Bethe's self-energy of hydrogen 4S when the cutoff is not assumed to exceed every excitation energy

Bethe's formula for the self-energy of a bound electron contains the logarithm ln(K/|Δ|), where K is the largest photon energy kept and Δ is the excitation energy of an intermediate state. The photon integral that precedes it gives ln|(K + Δ)/Δ|. The step from the second form to the first assumes that K is much larger than |Δ| for the states that carry the sum. In these notes I drop that assumption, keep all the others, and work out the change for the 4S level of hydrogen.

1. Premises and conventions

I set ħ = c = 1 and use Gaussian units, so that e² = α. The electron is a spinless Schrödinger particle of mass m, bound to a fixed point nucleus of charge Ze:

H = ½p²/m + V,   V = −Zα/r.

With E_R = m(Zα)²/2, the reference state nS has the energy Eₙ = −E_R/n², and its wave function obeys |ψ(0)|² = (mZα)³/(πn³). I label the eigenstates of H by j and write Δⱼ = Eⱼ − Eₙ and pⱼ = ⟨j|p|n⟩. A sum over j includes the integral over the continuum.

The electron couples to the quantised field in the dipole approximation, through (e/m)p·A with the vector potential A taken at the nucleus. The A² term then contains no electron operator and shifts all levels equally, so I leave it out. I work to second order in e and take the real part of the shift, which makes the photon integrals principal values.

The photon energies are cut off sharply at K. This cutoff is an assumed parameter of the model, and I require K > E_R, so that K + Δⱼ is positive for every j. All results below are results of this model. I quote level shifts as frequencies, by dividing them by Planck's constant.

2. Where the assumption enters

A photon of energy k and polarisation ê is emitted with the squared amplitude (α/m²)(2π/k)|ê·pⱼ|² in unit volume, and the modes are counted by d³k/(2π)³. The sum over the two polarisations and the integral over directions turn |ê·pⱼ|² into (8π/3)|pⱼ|². Second-order perturbation theory therefore gives the shift

L_bare = −(2α/(3πm²)) Σⱼ |pⱼ|² ∫₀^K k dk/(k + Δⱼ).   (1)

For a free electron p commutes with the Hamiltonian, the excitation energy is zero, and (1) becomes −(2αK/(3πm²))p². This is the change of ½p²/m when the mass grows by δm = 4αK/(3π). I take m to be the physical mass, which already contains δm, so I have to subtract the expectation value of the free-electron term in the state nS.

By completeness ⟨p²⟩ = Σⱼ|pⱼ|², and the subtraction replaces k/(k + Δⱼ) by k/(k + Δⱼ) − 1 = −Δⱼ/(k + Δⱼ). The integral over k then gives the renormalised shift

L = (2α/(3πm²)) Σⱼ |pⱼ|² Δⱼ ln[(K + Δⱼ)/|Δⱼ|].   (2)

States degenerate with nS drop out, because pⱼ = imΔⱼ⟨j|r|n⟩ vanishes for them.

The factors in front of the logarithm obey a sum rule. From [H, p] = i∇V and ∇²V = 4πZα δ³(r), with the double commutator summed over Cartesian components, I get

Σⱼ |pⱼ|² Δⱼ = ½⟨[p, [H, p]]⟩ = ½⟨∇²V⟩ = 2πZα|ψ(0)|².   (3)

I use it to define normalised weights, and I measure the excitation energies and the cutoff in units of E_R:

wⱼ = |pⱼ|²Δⱼ/(2πZα|ψ(0)|²),   εⱼ = Δⱼ/E_R,   X = √(K/E_R).   (4)

The weights add up to 1. The negative ones belong to the finitely many levels below nS, so Σⱼ|wⱼ| is finite as well.

Splitting the logarithm in (2) into ln(K/|Δⱼ|) and ln(1 + Δⱼ/K) gives, with no further approximation,

L = U [ln(X²/k₀) + C(X)],   U = (4α/(3π))(Zα)⁴ m/n³,   (5)

where

ln k₀ = Σⱼ wⱼ ln|εⱼ|,   C(X) = Σⱼ wⱼ ln(1 + εⱼ/X²).   (6)

The quantity ln k₀ is the Bethe logarithm, and ⟨Δ⟩ = k₀E_R is the mean excitation energy. Bethe's result is the first term of (5):

L_B = (4α/(3π))(Zα)⁴ (m/n³) ln(K/⟨Δ⟩).   (7)

The assumption thus enters at one place, where C(X) is set to zero. The spectrum of H has no upper end, so for any finite K there are states with Δⱼ > K, and the size of C depends on how much weight they have.

3. The weight of the highly excited states

If I expand the logarithm in C term by term, the first term is X⁻² Σⱼ wⱼεⱼ, of order 1/K. Its coefficient is proportional to

Σⱼ |pⱼ|² Δⱼ² = ⟨|∇V|²⟩ = (Zα)² ⟨r⁻⁴⟩.

In an S state ψ(0) is not zero, and this expectation value diverges at the origin like ∫dr/r². The expansion in powers of 1/K therefore has no finite first coefficient, and I need the behaviour of the weights at high energy.

I label a continuum state by its asymptotic momentum q = mZα x, so that ε = x² + 1/n², and I write w(x)dx for the weight in the interval dx. The commutator [H, p] = i∇V gives

Δⱼ pⱼ = i⟨j|∇V|n⟩.

At large q this matrix element is governed by the singularity of ∇V, that is, by distances of order 1/q. There ψ differs from ψ(0) by a relative amount mZα/q = 1/x. The Coulomb distortion of the final state is measured by its Sommerfeld parameter, whose magnitude is also 1/x. To leading order I can therefore replace ψ by ψ(0) and the final state by a plane wave.

The Fourier transform of V has the magnitude 4πZα/q², so that of ∇V has the magnitude 4πZα/q. Hence

Δⱼ² |pⱼ|² → (4πZα)² |ψ(0)|²/q².

To form the weight I divide by Δⱼ → ½q²/m and by the right side of (3), and multiply by the number of states 4πq² dq/(2π)³. The factor |ψ(0)|² cancels, and what remains is (8/π)mZα dq/q². In terms of x,

w(x) → 8/(πx²)   for x → ∞.   (8)

This tail does not depend on n. The states with Δⱼ > K are, for large X, those with x > X, and by (8) their total weight is 8/(πX). That weight falls as K^(−1/2), and the logarithm in C is at least ln 2 for each of these states, so C cannot fall as fast as 1/K.

4. The first correction

I take X large and treat the parts of C in turn. The bound states have |εⱼ| < 1 and a finite sum of |wⱼ|, so they contribute at most a term of order X⁻². In the continuum, dropping 1/n² from ε changes the logarithm by less than 1/(n²X²), which is again a term of order X⁻². In the remaining integral I substitute x = Xu:

X ∫₀^∞ w(x) ln(1 + x²/X²) dx = ∫₀^∞ [x²w(x)] ln(1 + u²) du/u².

The bracket is bounded, and at fixed u it tends to 8/π by (8). The function ln(1 + u²)/u² is integrable, so dominated convergence lets me take the limit inside the integral. One integration by parts gives

∫₀^∞ ln(1 + u²) du/u² = ∫₀^∞ 2 du/(1 + u²) = π.

The leading behaviour of C is therefore

C(X) → 8/X = 4√2 Zα √(m/K),   (9)

and the first correction to Bethe's formula is

δL = 8U/X = (16√2/(3π)) α(Zα)⁵ (m/n³) √(m/K).   (10)

It holds for S states under the premises of section 1, with X ≫ 1.

The correction is positive, so it raises the level. At fixed K/m it carries one more power of Zα than (7) and no logarithm. Its dependence on n is the factor 1/n³ alone, so it cancels in the difference n³L(nS) − n′³L(n′S) between two S levels taken at the same cutoff.

5. The 4S weights in closed form

To obtain ln k₀, and to compare (10) with the whole of C, I need the weights over the entire spectrum. In this section lengths are in units of 1/(mZα) and energies in units of m(Zα)². Then Δ = ε/2, and for n = 4 the right side of (3) is 2/n³ = 1/32.

The operator p connects an S state with P states. Using pⱼ = iΔⱼ⟨j|r|n⟩ and summing over the three magnetic sublevels, I find for a P level with radial function R_P

w = 4ε³D²,   D = ∫₀^∞ R_P R_4S r³ dr.   (11)

The radial function of the reference state is

R_4S = ¼ exp(−r/4) (1 − 3r/4 + r²/8 − r³/192).

A bound P level with principal quantum number ν has ε = 1/16 − 1/ν² and

R_P = N r exp(−r/ν) M(2 − ν, 4, 2r/ν),   N² = 4(ν² − 1)/(9ν⁵),

where M is Kummer's confluent hypergeometric function. The continuum functions follow by putting 1/ν = ix. Normalised to δ(x − x′), they have

N² = 4x(1 + x²)/(9[1 − exp(−2π/x)]).

All the integrals I need come from one Laplace transform of Kummer's function,

G(b) = ∫₀^∞ r³ exp(−br − r/ν) M(2 − ν, 4, 2r/ν) dr = 6 (b − 1/ν)^(ν−2)/(b + 1/ν)^(ν+2).

Each further power of r in the integrand is produced by −d/db. With primes for derivatives with respect to b, taken at b = 1/4,

D = −(N/4) [G′ + (3/4)G″ + G‴/8 + G⁗/192].

The closed form of G satisfies (b² − 1/ν²)G′ = (2 − 4b)G, and at b = 1/4 the factor b² − 1/ν² equals ε. Differentiating this relation three times and solving in succession, I get

G′ = G/ε,
G″ = [1/(2ε²) − 4/ε] G,
G‴ = −10G/ε²,
G⁗ = (72/ε² − 4/ε³) G.

The four terms combine to D = N G Q/(192ε³), with the polynomial

Q(ε) = 96ε² + 24ε + 1.

At b = 1/4 the transform itself is G = 6ρ/ε², where ρ = [(ν − 4)/(ν + 4)]^ν. In the continuum the ratio inside ρ is a pure phase, and ρ = exp[−(2/x) arctan 4x]. Equation (11) now becomes

w = N²ρ²Q²/(256ε⁷).   (12)

For the bound levels ν = 2, 3, 5, 6, … this is

w_ν = (ν² − 1) Q² [(ν − 4)/(ν + 4)]^(2ν)/(576 ν⁵ε⁷),   (13)

and for the continuum, with ε = x² + 1/16,

w(x) = x(1 + x²) Q² exp[−(4/x) arctan 4x]/(576 ε⁷ [1 − exp(−2π/x)]).   (14)

I evaluate the sums over the spectrum numerically, taking the bound levels of low ν term by term and the rest of the series as an integral over ν. The weights divide as follows:

2P: −0.00385
3P: −0.00274
bound levels with ν ≥ 5: 0.0104
continuum: 0.99617

Their total is 1.00000, as (3) requires. A second check follows from the virial theorem, which gives Σⱼ|pⱼ|² = ⟨p²⟩ = 1/16 in these units. Since |pⱼ|² = wⱼ/(16εⱼ), the sum Σⱼ wⱼ/εⱼ has to be 1, and I obtain 1.00000. The same weights give the Bethe logarithm

ln k₀(4S) = 2.7498.

6. The term after the first correction

For large x the algebraic factors in (14) tend to 16/x³, with relative corrections of order x⁻². The exponential in the numerator is exp(−2π/x) and the reciprocal of the bracket in the denominator is (x/(2π)) exp(π/x), both to the same relative accuracy. Their product gives

w(x) = 8/(πx²) − 8/x³ + O(x⁻⁴).   (15)

The first term reproduces (8), this time from the Coulomb wave functions. The second term lets me find the next order of C for 4S.

I separate both terms from the weight by defining a function g through

ε w(x) = 8/π − 8x/ε + g(x).

By (15), g falls off as x⁻², so it is integrable from 0 to ∞. The continuum part of C is the integral of εw(x) times ln(1 + ε/X²)/ε, and it splits into three pieces.

For the first piece I use the integral ∫₀^∞ ln(x² + s²) dx/(x² + a²) = (π/a) ln(a + s), with a = 1/4 and s² = X² + 1/16. It gives

(8/π) ∫₀^∞ ln(1 + ε/X²) dx/ε = 32 arsinh(1/(4X)) = 8/X + O(X⁻³).

In the second piece I take ε as the variable and integrate by parts:

−8 ∫₀^∞ x ln(1 + ε/X²) dx/ε² = −64 ln(1 + 1/(16X²)) − (4/X²) ln(1 + 16X²).

For large X this is −[4 + 8 ln(4X)]/X², up to terms of order X⁻⁴.

In the third piece the factor X² ln(1 + ε/X²)/ε lies between 0 and 1 and tends to 1 at fixed x. By dominated convergence this piece is X⁻² ∫g dx to leading order. The bound levels add X⁻² Σ w_ν ε_ν, since their excitation energies are bounded. Collecting everything, I have

C(X) = 8/X − [8 ln(4X) + 4 − B]/X² + o(X⁻²),   (16)

where o(X⁻²) is a remainder that vanishes faster than X⁻², and

B = Σ w_ν ε_ν + ∫₀^∞ g(x) dx = 17.51.

The ratio of the second term of (16) to the first is of order (ln X)/X. It goes to zero as X grows, which confirms (10) as the leading correction for 4S.

7. Size for hydrogen 4S

I put Z = 1 and n = 4, take for m the electron mass, and assume the cutoff K = m. Then X = √2/α = 193.8, and the prefactor in (5) is U = 16.96 MHz. The mean excitation energy is ⟨Δ⟩ = 212.8 eV, so ln(K/⟨Δ⟩) = 7.784. Bethe's formula (7) gives

L_B = 132.0 MHz.

The first correction adds 8/X = 0.0413 to the logarithm, which shifts the level by

δL = +0.700 MHz.

This is 0.53 % of L_B. In (7) the same shift would result from multiplying the cutoff by exp(8/X) = 1.042.

Replacing every excitation energy in C by the mean one would give about ⟨Δ⟩/K = 4.2 × 10⁻⁴. The value 8/X is 99 times as large. The difference comes from the tail (8): the states above the cutoff hold 1.3 % of the weight, and each of them enters C with a logarithm of at least ln 2.

To test the expansion I also evaluate C directly from (6), with the weights (13) and (14) and the logarithm unexpanded. I do this for K = m and for two lower assumed cutoffs. The last three columns give the correction to L_B from (10), from both terms of (16), and from the direct sum.

K/m | X | L_B (MHz) | first correction (kHz) | two terms (kHz) | direct sum (kHz)
1 | 193.8 | 132.0 | 699.9 | 682.0 | 682.0
0.1 | 61.28 | 92.94 | 2213.4 | 2075.6 | 2074.6
0.01 | 19.38 | 53.90 | 6999.2 | 6037.8 | 6006.0

In each row the first correction lies above the direct sum, and its relative excess shrinks as X grows. At K = m the second term of (16) lowers the level by 17.9 kHz, which is 2.6 % of the first correction. The two terms together differ from the direct sum by 35 Hz. The bound intermediate states contribute 0.57 Hz to the direct sum, and the rest comes from the continuum.

The first correction (10) and the two terms of (16) are compared with the direct sum in the figure, which shows the correction to L_B against the cutoff for Z = 1 and n = 4. On the logarithmic axes (10) is a straight line of slope −1/2, which the direct sum approaches from below as K grows. The two terms follow the direct sum to much lower cutoffs: at K/m = 0.01 they exceed it by 0.53 %, against 17 % for (10), but both approximations fail as K comes down towards E_R.

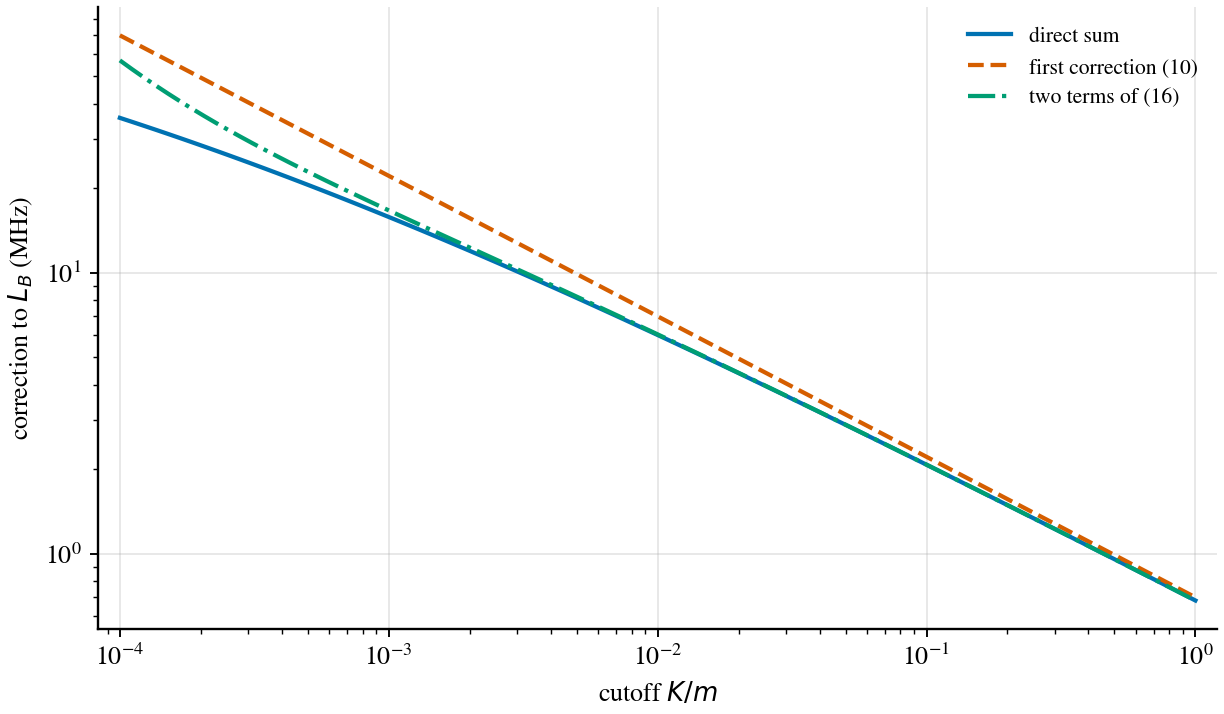

8. The momenta that supply the correction

The variable of section 4 is u = q/q_K, where q_K = mZαX is the momentum at which the kinetic energy equals K. Stopping the integral that led to (9) at a finite u gives the fraction of δL that comes from intermediate momenta below u q_K:

f(u) = (1/π) [2 arctan u − ln(1 + u²)/u].

For large X the states with Δⱼ > K are those with u > 1. They supply the fraction 1 − f(1) = 1/2 + (ln 2)/π of the correction, or 72 %, whatever the value of the cutoff.

For K = m, the momenta q > m correspond to u > 1/√2, and they supply 79 % of δL. The coefficient in (10) thus rests on the premises of a kinetic energy ½q²/m and a dipole coupling at those momenta, together with the sharp cutoff. Within these premises, keeping the excitation energy beside the cutoff moves the self-energy of hydrogen 4S at K = m from Bethe's 131.98 MHz to 132.66 MHz. Of this change the first correction (10) gives +0.700 MHz, and all further terms together take away 0.018 MHz.